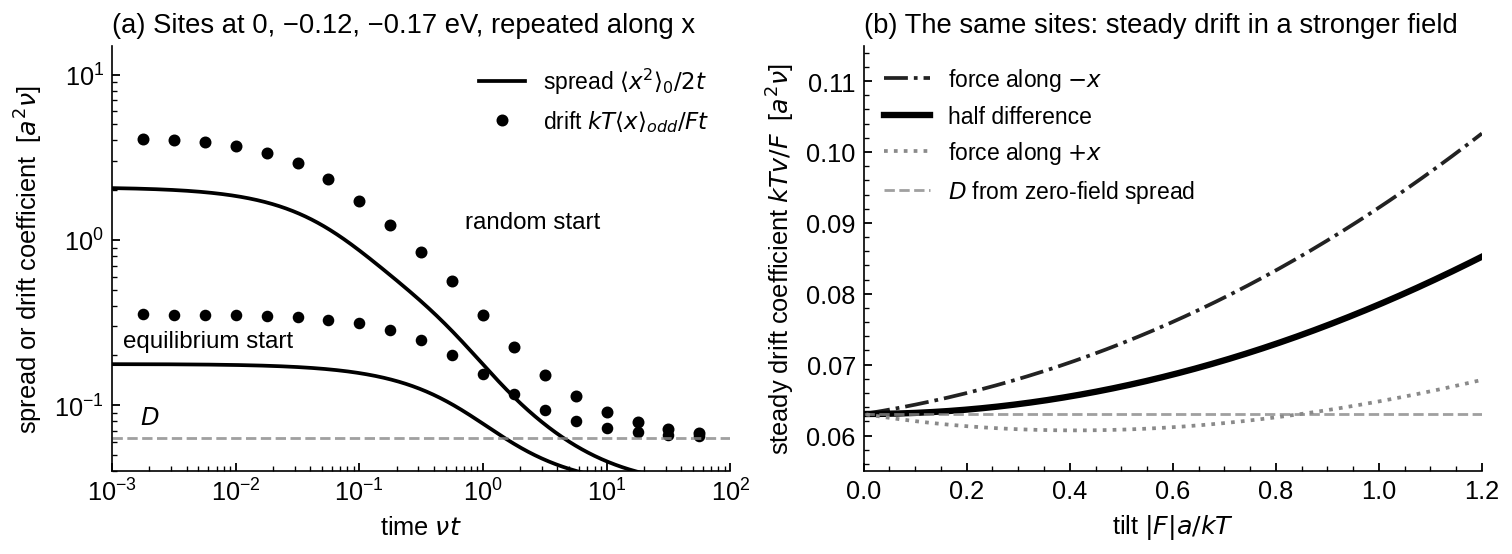

A model particle hops at 300 K along a chain of three repeating sites with spacing $a$; $\nu$ is the hop rate between equal energies. Rate equations give its displacement $x$ and its steady velocity $v$ under a force $F$. The solid lines in (a) are misdrawn, as question 4 shows.

**1. Where in (b) do pushing the particle and watching it spread unforced give the same number?**

At the left edge, where all three drift curves run into the dashed line. There $v=FD/kT$, so a weak push measures the diffusion coefficient $D$.

**2. The dotted curve meets the dashed line again further right. Is $D$ measured there too?**

No. Reverse the force at that tilt and read the dash-dotted curve: about 0.085, a third too high. The sites have no mirror symmetry, so the coefficient contains a term linear in the tilt. For a force along $+x$ it is negative, and at the crossing it happens to cancel the upward curvature.

**3. How weak must the force be for 1% accuracy?**

The half difference removes the linear term. At tilt 0.4 it reads about 0.0655 against 0.063, an excess of 4%; at 0.8 it reads 0.073, or 16%. Doubling the tilt quadruples the error, so 1% needs a tilt near 0.2.

**4. How do the dots in (a) expose the solid lines?**

From an equilibrium start, a weak force makes each path $e^{Fx/kT}$ times as likely as its reverse. It follows that $\langle x\rangle_{odd}=F\langle x^2\rangle_0/2kT$ at every time, so line and dots should coincide. Compare their heights at the left edge, then see which set settles on $D$: the lower line needs doubling.

Doubling doesn't rescue the upper line. With all three sites equally likely, the mean exit rate is $10.16\,\nu$, so the true spread coefficient starts at half that, $5.08\,a^2\nu$, above the upper dots. Away from equilibrium, spread and drift need not agree at early times.